# Two carrier groups and the excess over Matthiessen's rule

**Student:** Scattering rates add. Why, then, should the resistivity from phonons and the resistivity from defects not add as well?

**Lecturer:** They add inside one group of carriers. Two groups in parallel can also shift current between them, and that shift is what we have to follow. Matthiessen's rule, for us, is the statement $\rho=\rho_a+\rho_b$: here $\rho_a$ is the resistivity with phonon scattering alone, $\rho_b$ that with defect scattering alone, and $\rho$ that with both.

## Problem 1. Resistivities inside a group and across groups

*Two groups, $i=1,2$, have carrier densities $n_i$, effective masses $m_i$ and charge $-e$. Phonons relax the drift velocity of group $i$ at the rate $1/\tau_{ia}$, defects at the rate $1/\tau_{ib}$. The rates are independent, and the groups exchange no momentum. Find the resistivity.*

### Solution

**Lecturer:** In the steady state the electric force balances the loss of momentum:

$$-eE=m_i v_i\left(\frac1{\tau_{ia}}+\frac1{\tau_{ib}}\right),\qquad j_i=-n_i e v_i .$$

Eliminating $v_i$ gives $E=r_i j_i$ with

$$r_i=a_i+b_i,\qquad a_i=\frac{m_i}{n_ie^2\tau_{ia}},\qquad b_i=\frac{m_i}{n_ie^2\tau_{ib}} .$$

So the rule holds within each group.

**Student:** Is $j_i$ the current density in the part of the metal that belongs to group $i$?

**Lecturer:** No such part exists. Both groups fill the same volume, and $n_i$ counts carriers per volume of the whole metal. Hence $J=j_1+j_2=E(1/r_1+1/r_2)$, and

$$\rho=\frac EJ=\frac{r_1r_2}{r_1+r_2}.$$

With both mechanisms present, this becomes

$$\rho=\frac{(a_1+b_1)(a_2+b_2)}{a_1+a_2+b_1+b_2}.$$

With one mechanism at a time,

$$\rho_a=\frac{a_1a_2}{a_1+a_2},\qquad \rho_b=\frac{b_1b_2}{b_1+b_2}.$$

We take all four $a_i,b_i$ to be positive.

## Problem 2. The cost of a wrong division of current

*Let group 1 carry the fraction $x$ of a fixed total current density $J$. Write the Joule power per volume as $W(x)J^2$. Show that $W$ is a parabola whose minimum value is $\rho$.*

### Solution

**Student:** The field fixes $x$. What right do we have to vary it?

**Lecturer:** We use $x$ as a trial value. The groups then dissipate $r_1j_1^2+r_2j_2^2$, so

$$W(x)=r_1x^2+r_2(1-x)^2=(r_1+r_2)x^2-2r_2x+r_2 .$$

Completing the square gives

$$W(x)=\frac{r_1r_2}{r_1+r_2}+(r_1+r_2)\,(x-x_0)^2,\qquad x_0=\frac{r_2}{r_1+r_2}.$$

At $x_0$ we have $r_1x_0=r_2(1-x_0)$, which says that both groups feel the same field. The minimum is therefore the actual state, and its value is $\rho$.

**Student:** And what does the second term tell me?

**Lecturer:** It is the price of dividing the current differently from $x_0$. The curvature is set by $r_1+r_2$, so a given misdivision costs more when the groups are more resistive.

## Problem 3. The excess

*Use the parabola to find $\Delta=\rho-\rho_a-\rho_b$.*

### Solution

**Lecturer:** Since $r_i=a_i+b_i$, the cost splits into a phonon part and a defect part, $W=W_a+W_b$. Set $A=a_1+a_2$ and $B=b_1+b_2$. Problem 2 applies to each part:

$$W_a(x)=\rho_a+A(x-x_a)^2,\qquad x_a=\frac{a_2}{A},$$

$$W_b(x)=\rho_b+B(x-x_b)^2,\qquad x_b=\frac{b_2}{B}.$$

Phonons alone would divide the current at $x_a$, and defects alone at $x_b$. With both present, one value of $x$ has to serve both.

**Student:** So the excess is the price of a compromise?

**Lecturer:** Yes, and we can compute it. Two parabolas add up to

$$A(x-x_a)^2+B(x-x_b)^2=(A+B)(x-\bar x)^2+\frac{AB}{A+B}(x_a-x_b)^2,$$

with $\bar x=(Ax_a+Bx_b)/(A+B)$. The minimum lies at $x=\bar x$, which gives

$$\Delta=\frac{AB}{A+B}\,(x_a-x_b)^2 .$$

The difference of the shares is

$$x_a-x_b=\frac{a_2(b_1+b_2)-b_2(a_1+a_2)}{AB}=\frac{a_2b_1-a_1b_2}{AB}.$$

Inserting it yields

$$\boxed{\;\Delta=\frac{(a_1b_2-a_2b_1)^2}{(a_1+a_2)(b_1+b_2)(a_1+a_2+b_1+b_2)}\;}$$

**Student:** I'd like to see it survive a case I can do by hand.

**Lecturer:** Take $a_1=a_2=1$, $b_1=1$, $b_2=3$ in any unit of resistivity. The total is $2\cdot4/6=4/3$. The separate values are $1/2$ and $3/4$, with sum $5/4$. The difference is $1/12$. The boxed formula gives $(3-1)^2/(2\cdot4\cdot6)=1/12$.

**Student:** Could some choice of groups make the excess negative?

**Lecturer:** Not under our premises. The numerator is a square and the denominator is positive. The excess vanishes precisely when $a_1/a_2=b_1/b_2$. The groups may then differ from each other, but both mechanisms ask for the same division of current.

## Problem 4. Few defects and many defects

*Let $b_i=k_ic$, where $c$ is the defect content in atomic percent and $k_i$ is a constant. How does $\Delta$ depend on $c$? Find its limiting forms for $B\ll A$ and $B\gg A$.*

### Solution

**Lecturer:** The share $x_b=k_2/(k_1+k_2)$ does not contain $c$. The content enters through $B=(k_1+k_2)c$ alone. For $x_a\ne x_b$ the factor $AB/(A+B)$ makes $\Delta$ rise with $c$, and to leading order

$$\Delta\to B(x_a-x_b)^2\quad(B\ll A),\qquad \Delta\to A(x_a-x_b)^2\quad(B\gg A).$$

**Student:** Why does it stop growing? More defects should mean more trouble.

**Lecturer:** When $B\gg A$, the defects dictate the division of current. The phonon part then costs $W_a(x_b)=\rho_a+A(x_a-x_b)^2$, and more defects cannot move $x$ beyond $x_b$. In the opposite limit the phonons dictate the division, and the defects cost $W_b(x_a)=\rho_b+B(x_a-x_b)^2$.

**Student:** Then for a very dilute alloy I may forget the excess, since it goes to zero.

**Lecturer:** Compare it with what the defects contribute by themselves:

$$\frac{\Delta}{\rho_b}=\frac{A}{A+B}\,\frac{B}{\rho_b}\,(x_a-x_b)^2,\qquad \frac{B}{\rho_b}=\frac{(k_1+k_2)^2}{k_1k_2}.$$

The ratio $B/\rho_b$ is independent of $c$, and $A/(A+B)$ grows as $c$ falls. Dilution removes the excess but raises its proportion to the defect resistivity.

## Problem 5. Collisions that exchange momentum between the groups

*Let the groups be the two spin directions of a ferromagnet. Thermal collisions that flip spins now exchange momentum between them. Describe this by an exchange resistivity $w\ge0$:*

$$E=r_1j_1+w(j_1-j_2),\qquad E=r_2j_2+w(j_2-j_1).$$

*The defects do not contribute to $w$. Find the new excess.*

### Solution

**Student:** Here I object to the whole scheme. If electrons change groups, how can we still speak of two parallel resistors?

**Lecturer:** We can't use the parallel formula, but the cost function survives. Multiply the first equation by $j_1$, the second by $j_2$, and add:

$$EJ=r_1j_1^2+r_2j_2^2+w(j_1-j_2)^2 .$$

With $j_1=xJ$ and $j_2=(1-x)J$, the cost gains one term:

$$W(x)=r_1x^2+r_2(1-x)^2+4w\left(x-\tfrac12\right)^2 .$$

Setting $W'(x)=0$ gives $r_1x-r_2(1-x)+2w(2x-1)=0$. That is the difference of the two field equations divided by $J$, so the minimum is again the actual state and its value is $\rho$.

**Student:** So exchange acts like a third mechanism that asks for equal currents?

**Lecturer:** Yes. It is thermal, so we add it to the phonon part. The addition of parabolas from Problem 3 gives a thermal curvature, share and resistivity

$$A_w=A+4w,\qquad x_{a,w}=\frac{a_2+2w}{A+4w},\qquad \rho_{a,w}=\frac{a_1a_2+w(a_1+a_2)}{a_1+a_2+4w}.$$

The defect part is unchanged. The excess over $\rho_{a,w}+\rho_b$ is therefore

$$\Delta_w=\frac{A_wB}{A_w+B}\,(x_{a,w}-x_b)^2 .$$

For $w=0$ it returns to the boxed formula.

**Student:** Exchange evens out the two currents. Shouldn't that bring Matthiessen's rule back?

**Lecturer:** It evens out the currents, but not the division that the defects ask for. Suppose $x_b>x_a>\tfrac12$. Then

$$x_b-x_{a,w}=(x_b-x_a)+\frac{4w\left(x_a-\frac12\right)}{A+4w},$$

so the disagreement grows with $w$. The factor $A_wB/(A_w+B)$ grows too. In this ordering exchange enlarges the excess.

## Problem 6. Spin channels in nickel with iron impurities

*A model of nickel with 2 atomic percent of dissolved iron is held at 300 K. Group 1 is the majority spin and group 2 the minority spin. Find the excess with and without exchange. Then find the iron content that Matthiessen's rule would infer from the resistivity.*

### Solution

**Student:** Why may the two spin directions have different resistivities at all?

**Lecturer:** The temperature lies below the Curie temperature of nickel, 627.5 K (compiled value, Pajda 2001). The host is then ferromagnetic, and its magnetisation distinguishes the two directions. We assume that the dilute alloy keeps this order. The channel resistivities are assumed parameters as well:

- phonons: $a_1$ = 100 nΩ m and $a_2$ = 300 nΩ m;
- iron, per atomic percent: $k_1$ = 4 nΩ m and $k_2$ = 40 nΩ m;
- exchange, when it is included: $w$ = 50 nΩ m.

The results below belong to this model.

**Student:** Then let me do the case without exchange. The iron gives $b_1=k_1c$ = 8.0 nΩ m and $b_2=k_2c$ = 80 nΩ m. The phonons ask for a majority share $x_a$ = 0.750, the iron for $x_b$ = 0.909.

**Lecturer:** And the compromise is $\bar x$ = 0.779. Now put the numbers into the boxed formula, and into $\Delta_w$ for the case with exchange.

| Quantity | Without exchange | With exchange |
|---|---:|---:|
| Majority share asked for by thermal scattering | 0.750 | 0.667 |
| Thermal resistivity (nΩ m) | 75 | 83.3 |
| Iron resistivity $\rho_b$ (nΩ m) | 7.27 | 7.27 |
| Excess (nΩ m) | 1.83 | 4.51 |
| Total resistivity (nΩ m) | 84.1 | 95.1 |
| Excess relative to $\rho_b$ (%) | 25.1 | 62.0 |

**Student:** Compared with the total, that excess is small. Why should I care?

**Lecturer:** Because it lands on the quantity you want to extract. Suppose you know $\rho_b/c$ from the model with thermal scattering switched off. You take the total resistivity, subtract the thermal resistivity of the pure host, and divide by $\rho_b/c$. Matthiessen's rule then gives the apparent content

$$c_{\mathrm{app}}=\frac{\rho_b+\Delta}{\rho_b/c}=c\left(1+\frac{\Delta}{\rho_b}\right).$$

**Student:** Without exchange that is 2.50 atomic percent, and with exchange it is 3.24. The model contains 2. Would a more dilute sample cure the error?

**Lecturer:** Problem 4 answers that. As $c\to0$ the relative error tends to $(B/\rho_b)(x_a-x_b)^2$, which is 30.6 % without exchange. With exchange, $x_{a,w}$ replaces $x_a$, and the limit is 71.1 %. Both exceed the corresponding values in the table.

**Student:** So the error comes from the two shares, and dilution leaves them where they are.

**Lecturer:** That is the content of the result. Thermal scattering and iron ask for different divisions of the current between the spins. The excess $\Delta$ is the resistivity paid for the compromise.

The sum of the two extra costs never reaches zero: its minimum lies at $\bar x$ = 0.779, between the shares that phonons and iron ask for, and its height there is the excess $\Delta$ = 1.83 nΩ m. The curves show $A(x-x_a)^2$, $B(x-x_b)^2$ and their sum against the majority share $x$, for the model without exchange at 300 K and 2 atomic percent of iron, with the channel resistivities listed above.

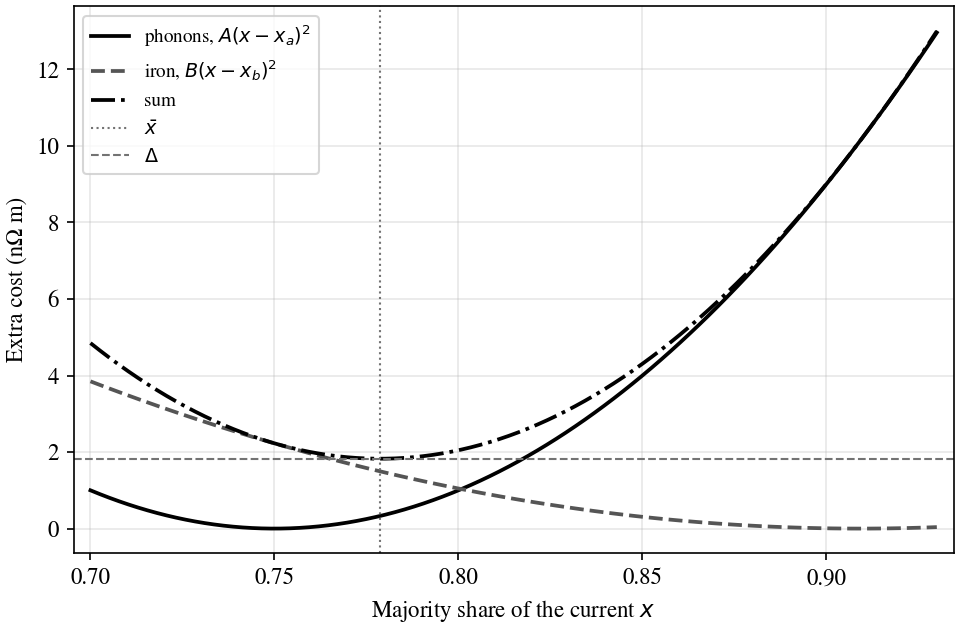

